SHOT-NOISE-LIMITED DYNAMIC RANGE OF A QUADRATURE-BIASED MACH-ZEHNDER LINK
Problems and full solutions

Conventions for all problems

I is the mean photocurrent, q the elementary charge and i(t) the photocurrent without its noise. Tone amplitudes are peak values, so a tone of current amplitude A has mean square A²/2. All currents flow through the same load, so ratios of mean-square currents are power ratios. A power ratio S has the level 10 log₁₀ S in dB. Jₙ is the Bessel function of the first kind of integer order n, and j is the imaginary unit.

PROBLEM 1. Transfer function at quadrature

A Mach-Zehnder modulator has ideal 50:50 couplers and two arms of equal loss. The power at the detector is P₀ when the arms interfere fully constructively. The static phase difference of the arms is −π/2, and the drive voltage V adds φ = πV/Vπ. The modulator and the detector respond instantaneously, and the detector has the constant responsivity ρ. Find i as a function of φ.

Solution

With arm phases θ₁ and θ₂ the output field is proportional to (e^(jθ₁) + e^(jθ₂))/2. Its squared magnitude gives

P = P₀ [1 + cos(θ₁ − θ₂)]/2.

At the stated bias θ₁ − θ₂ = φ − π/2, and cos(φ − π/2) = sin φ. Hence

i = ρP = I (1 + sin φ), with I = ρP₀/2.

The constant I is the current without drive. Problem 2 shows that it is also the mean current under two-tone drive.

PROBLEM 2. Spectrum under two equal tones

The drive is φ = m (sin a + sin b), with a = ω₁t and b = ω₂t. The ratio ω₁/ω₂ is irrational. Find, for any m, the mean current and the current amplitudes at ω₁ and at 2ω₁ − ω₂.

Solution

The Jacobi-Anger expansion is e^(jm sin a) = Σₙ Jₙ(m) e^(jna), where n runs over all integers. Multiply it by the same expansion in b and take the imaginary part:

sin φ = Σₙ Σₖ Jₙ(m) Jₖ(m) sin(na + kb).

The pairs (n, k) and (−n, −k) belong to the same frequency. Since J₋ₙ = (−1)ⁿ Jₙ, their sum is

[1 − (−1)^(n+k)] Jₙ Jₖ sin(na + kb).

It vanishes for even n + k and is twice the single term for odd n + k. Because ω₁/ω₂ is irrational, no other pair shares this frequency.

Mean: the pair (0, 0) contributes sin 0 = 0, so the mean of i is I for every m.

Fundamental: the pair (1, 0) gives 2 J₀J₁ sin a, so its amplitude is

A₁ = 2I |J₀(m) J₁(m)|.

Third-order product: the pair (2, −1) gives 2 J₂J₋₁ sin(2a − b) = −2 J₁J₂ sin(2a − b), so its amplitude is

A₃ = 2I |J₁(m) J₂(m)|.

By the symmetry between the tones, the same amplitudes hold at ω₂ and at 2ω₂ − ω₁. The second-order products at ω₁ ± ω₂ have even n + k and are absent.

PROBLEM 3. Small drive and the extrapolated intercept

(a) Find A₁, A₃ and their ratio to leading order in m.
(b) Show that no other distortion product has a larger leading-order amplitude than A₃.
(c) Find the m at which the two leading-order laws, extrapolated, meet. Compare it with a point where the full amplitudes are equal.

Solution

(a) For small m, J₀ → 1, J₁ → m/2 and J₂ → m²/8. Therefore

A₁ → I m, A₃ → 2I (m/2)(m²/8) = I m³/8, A₃/A₁ → m²/8.

The cubic term of the sine gives the same result. In −φ³/6 the relevant part of (sin a + sin b)³ is

3 sin²a sin b = (3/2)(1 − cos 2a) sin b.

The product −(3/2) cos 2a sin b contains +(3/4) sin(2a − b). Multiplication by −m³/6 gives −(m³/8) sin(2a − b), which agrees in size and sign with Problem 2.

(b) The leading term of Jₙ is (m/2)ⁿ/n! for n ≥ 0. A product with indices (n, k) is thus of order m^(|n|+|k|), and |n| + |k| is odd. The distortion of lowest order has |n| + |k| = 3. The pairs (2, ±1) and (1, ±2) give I m³/8. The pairs (3, 0) and (0, 3) give 2I J₀J₃ → I m³/24, which is one third of that. All remaining products are of order m⁵ or higher.

(c) Setting I m = I m³/8 gives m² = 8, so the extrapolated intercept is

m = 2√2 = 2.828.

The full amplitudes have the ratio A₃/A₁ = |J₂/J₀|. They are equal where J₀ = J₂, and one such point is m = 1.841, below the extrapolated intercept. The intercept is therefore a parameter of the small-drive laws and not a crossing of the full curves.

PROBLEM 4. Shot noise behind a filter

The electrons arrive independently, as a Poisson process of rate i(t)/q. A linear filter with real impulse response h(t) and frequency response H(f) selects one tone or one distortion product. It has |H| = 1 at the selected frequency and the noise bandwidth B = ∫|H|² df, taken over positive f. Find the time-averaged mean-square noise current N behind the filter.

Solution

An electron that arrives a time τ earlier contributes q h(τ) to the filtered current. Campbell's theorem for a Poisson process gives the variance at time t:

var(t) = ∫ [q h(τ)]² [i(t − τ)/q] dτ = q ∫ h(τ)² i(t − τ) dτ.

Now average over t. By Problem 2 the average of i is I, whatever the drive, so

N = qI ∫ h(τ)² dτ.

Parseval's theorem turns the integral into ∫|H|² df over positive and negative f. Since h is real, |H(−f)| = |H(f)|, and the two halves are equal. The integral is 2B, and

N = 2qIB.

The modulation redistributes the noise in time but leaves this average unchanged.

PROBLEM 5. Spurious-free dynamic range

Shot noise is the only noise. The spurious-free dynamic range S is the ratio of fundamental power to noise power at the drive m* for which one third-order product has the same power as the noise in B. Use the leading-order amplitudes.

(a) Find m* and S.
(b) Show that m* maximises the ratio of the fundamental to the larger of noise and third-order product.

Solution

(a) The third-order power is A₃²/2 = I²m⁶/128. Equating it to the noise gives

I²m*⁶/128 = 2qIB, hence m*⁶ = 256 qB/I.

The fundamental power is I²m²/2, so

S = (I²m*²/2)/(2qIB) = I m*²/(4qB).

Insert m*² = (256 qB/I)^(1/3) and write 1/4 = (1/64)^(1/3):

S = (256/64)^(1/3) (I/(qB))^(2/3) = 4^(1/3) (I/(qB))^(2/3).

Since 4^(1/3) = 2^(2/3), the result is

S = (2I/(qB))^(2/3).

The intercept gives a second route. At m² = 8 the extrapolated fundamental power is 4I², and its ratio to the noise is 4I²/(2qIB) = 2I/(qB). Lowering the fundamental by a power factor r lowers the third-order product by r³. Starting from the intercept, the product meets the noise when r³ = 2I/(qB). The fundamental then stands above the noise by r³/r = r² = (2I/(qB))^(2/3), as before.

(b) Let u = m/m*. The fundamental-to-noise ratio is S u², because the fundamental power grows as m². The fundamental-to-product ratio is 64/m⁴ = S/u⁴, because the two ratios coincide at u = 1. The smaller of them is S u² for u < 1 and S/u⁴ for u > 1. It rises up to u = 1 and falls beyond, so its maximum is S, at m = m*.

PROBLEM 6. First correction for finite drive

Keep the definition of S but use the full amplitudes of Problem 2. Find the first correction to S in powers of m*², where m* still denotes the leading-order value of Problem 5.

Solution

Put η = qB/I. The condition A₃²/2 = 2qIB becomes J₁(m) J₂(m) = √η. The Bessel series are

J₀ = 1 − m²/4 + …, J₁ = (m/2)(1 − m²/8 + …), J₂ = (m²/8)(1 − m²/12 + …).

Since 1/8 + 1/12 = 5/24 and √η = m*³/16, the condition reads

m³ (1 − 5m²/24 + …) = m*³, hence m = m* (1 + 5m*²/72 + …).

At this drive the noise equals the third-order power, so the full dynamic range is

S′ = (A₁/A₃)² = (J₀/J₂)² = (64/m⁴)(1 − m²/3 + …).

The shift of m changes 1/m⁴ by the factor 1 − 5m*²/18. With 5/18 + 1/3 = 11/18 and 64/m*⁴ = S,

S′ = S (1 − 11m*²/18 + …).

The first correction lowers the dynamic range.

PROBLEM 7. A silicon-organic link

A silicon-organic link has a mean photocurrent of 0.5 mA and a noise bandwidth of 1 MHz. Its modulator is modelled by Problem 1 with an assumed Vπ of 1 V. Shot noise is the only noise.

(a) Find the noise current and the phase amplitude m*.
(b) Find the voltage amplitude per tone and the fundamental current at m*.
(c) Find S and its level, also for a bandwidth of 1 Hz.
(d) Evaluate the finite-drive correction.
(e) Find the mean photocurrent that raises the level by 10 dB at the same bandwidth.

Solution

(a) The root-mean-square noise current is

√(2qIB) = 12.7 nA.

The phase amplitude per tone is

m* = (256 qB/I)^(1/6) = 0.0659 rad.

As a check, the third-order product at this drive has the root-mean-square current I m*³/(8√2) = 12.7 nA, equal to the noise.

(b) From φ = πV/Vπ, the voltage amplitude per tone is

m*Vπ/π = 21.0 mV.

This voltage rests on the assumed Vπ and is proportional to it. The dynamic range does not contain Vπ. The fundamental has the root-mean-square current

I m*/√2 = 0.0233 mA.

(c) The dynamic range is

S = (2I/(qB))^(2/3) = 3.39 × 10⁶,

with the level 65.3 dB in 1 MHz. The squared ratio of the currents in (b) and (a) gives the same S. For a bandwidth of 1 Hz the level is 105.3 dB. The difference of 40.0 dB follows from S ∝ B^(−2/3).

At which drive does the fundamental stand highest above both the noise and the third-order product? The plot shows the leading-order powers of one fundamental and one third-order product, relative to the noise power, against the phase amplitude m per tone for I = 0.5 mA and B = 1 MHz. At m* the product reaches the noise and the fundamental stands 65.3 dB above both; at smaller drive the fundamental is closer to the noise, and at larger drive it is closer to the product.

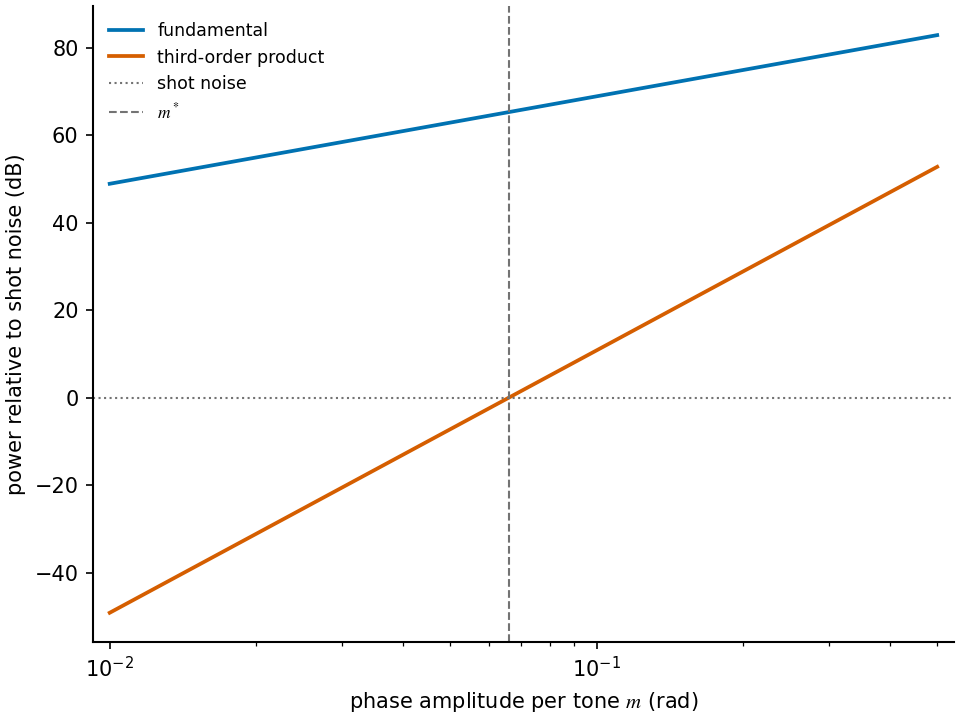

(d) The fractional reduction 11m*²/18 is 0.27 percent. Numerical solution of J₁J₂ = √η gives m = 0.06594 and S′ = 3.38 × 10⁶, a reduction of 0.27 percent. In level the change is −0.012 dB.

(e) At fixed B, S ∝ I^(2/3). A rise of 10 dB means a tenfold S, so I must grow by the factor 10^(3/2) = 31.6. The required mean photocurrent is 15.8 mA, on the premise that the detector stays linear and shot noise remains the only noise.

Answer: for the modelled link the shot-noise-limited spurious-free dynamic range is 65.3 dB in 1 MHz, reached at a phase amplitude of 0.0659 rad per tone.